\section*{Donor diffusivity in germanium: limits and scaling}

\textbf{Result.} Let fully ionised donors D$^+$ of density $C$ move only as pairs (DV)$^-$, in local equilibrium with D$^+$ and vacancies V$^{2-}$. Assume uniform temperature $T$, Boltzmann statistics, local neutrality without acceptors, neutral vacancies at uniform equilibrium density, and pairs and vacancies dilute enough to drop from the donor count and charge balance. The donor flux is then $J=-D_{\rm eff}\,\partial_xC$, with
\begin{equation}
F\equiv\frac{D_{\rm eff}}{D_i}=\left(\frac{n}{n_i}\right)^2\left[1+\frac{C}{\sqrt{C^2+4n_i^2}}\right],
\end{equation}
where $n$ is the electron density, $n_i$ its intrinsic value and $D_i$ the intrinsic donor diffusivity. The bracket, or field factor, rises from 1 to 2.

\textbf{Proof.} Let $\psi$ be the electrostatic potential in thermal-voltage units, zero in intrinsic material, and $y=n/n_i=e^\psi$. The V$^{2-}$ density scales as $y^2$, so mass action gives the pair density $P=KCy^2$, with $K$ constant. Negative pairs of constant diffusivity $D_P$ diffuse and drift:
\begin{equation}
J=-D_P(\partial_xP-P\,\partial_x\psi)=-D_iy^2(\partial_xC+C\,\partial_x\psi),\qquad D_i=KD_P.
\end{equation}
With $c=C/n_i$, neutrality reads $c=y-1/y=2\sinh\psi$. Hence $C\,d\psi/dC=\tanh\psi=c/\sqrt{c^2+4}\equiv\tau$, and $F=y^2(1+\tau)$.

\textbf{Dimensions.} The quantities $C$, $n_i$ and $D_i$ form one dimensionless group, $c$. It obeys $\partial_tc=D_i\,\partial_x(F\,\partial_xc)$, which is invariant under $x\to\lambda x$, $t\to\lambda^2t$. In an initially undoped half-space with fixed surface density, depths therefore scale as $\sqrt{D_it}$.

\textbf{Concentration limits.} Within these premises,
\begin{equation}
F=\begin{cases}1+\tfrac32c+c^2+O(c^3), & c\ll1,\\ 2c^2+2+O(c^{-4}), & c\gg1.\end{cases}
\end{equation}
The first line multiplies $y^2=1+c+c^2/2+\dots$ by $1+\tau=1+c/2+O(c^3)$; the field factor supplies one third of the linear correction. The second follows from $c^2=y^2-2+y^{-2}$, which gives
\begin{equation}
F=\frac{2y^4}{1+y^2}=2c^2+2-\frac{2}{y^2(1+y^2)}.
\end{equation}
The local diffusion length $\ell=\sqrt{D_{\rm eff}t}$ accordingly approaches $\sqrt{D_it}\,(1+3c/4)$ and $c\sqrt{2D_it}\,[1+1/(2c^2)]$, respectively.

\textbf{Crossovers.} The leading asymptotes, $1$ and $2c^2$, meet at $c=1/\sqrt2$. The field factor reaches $3/2$ at $c=2/\sqrt3$. The diffusivity doubles at $c=(\sqrt5-2)^{1/2}$, as follows from $c=y-1/y$ and the inversion
\begin{equation}
y^2=\tfrac14\left(F+\sqrt{F^2+8F}\right).
\end{equation}

The crossover between the asymptotes $1$ and $2c^2$ is shown by plotting $F$ against $c$, a single curve for all temperatures. It lies above both: the diffusivity has already doubled at $c=0.486$, before they meet at $c=0.707$. The gap between $F$ and $y^2$ is the field factor, which grows towards 2 on the extrinsic side.

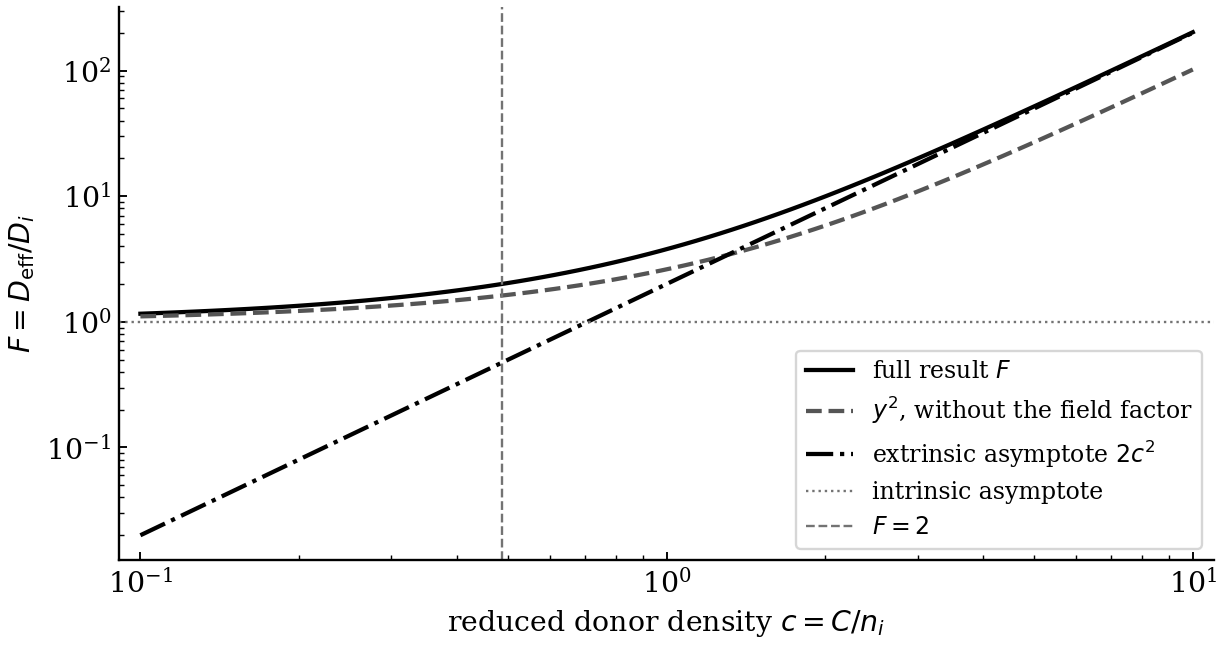

\textbf{Temperature limits.} Let $Q_{\rm eff}$, $Q_i$ and $E_n$ be the values of $k_BT^2\,d\ln X/dT$ for $X=D_{\rm eff}$, $D_i$ and $n_i$, at fixed $C$. Then
\begin{equation}
Q_{\rm eff}=Q_i-mE_n,\qquad m=\frac{d\ln F}{d\ln c}=\tau(3-\tau),
\end{equation}
because $F=e^{3\psi}/\cosh\psi$ and $d\psi/d\ln c=\tau$. On the hot, intrinsic side $m\simeq3c/2-c^2/4$; on the cold, extrinsic side $m\simeq2-2/c^2$.

\textbf{Antimony in Ge at $700\,^\circ$C.} Take the model
\begin{equation}
n_i=N_0\left(\frac{T}{T_0}\right)^{3/2}\exp\left[-\frac{E_0-a(T-T_0)}{2k_BT}\right],
\end{equation}
for which $E_n=(E_0+aT_0+3k_BT)/2$. The gap is $E_0=0.66$~eV at $T_0=300$~K (compiled value, Wing 2021). Assume $a=0.4$~meV/K, $N_0=10^{19}$~cm$^{-3}$ and, for antimony at the anneal temperature, $D_i=10^{-12}$~cm$^2$/s. The following numbers are the model's.

Here $n_i=5.69 \times 10^{18}$~cm$^{-3}$ and $E_n=0.516$~eV. A density $C=10^{17}$~cm$^{-3}$ lies in the intrinsic limit, with $c=0.0176$. The diffusivity exceeds $D_i$ by $2.67$\%, against $2.64$\% from the linear term, and $Q_{\rm eff}$ lies $13.6$~meV below $Q_i$. After $100$~s, $\ell=101.3$~nm, against $\sqrt{D_it}=100.0$~nm.

The excess reaches one tenth at $C=3.63 \times 10^{17}$~cm$^{-3}$, and $F=2$ at $2.76 \times 10^{18}$~cm$^{-3}$. At the fixed density $10^{17}$~cm$^{-3}$, cooling to $620$~K brings $F$ to 2.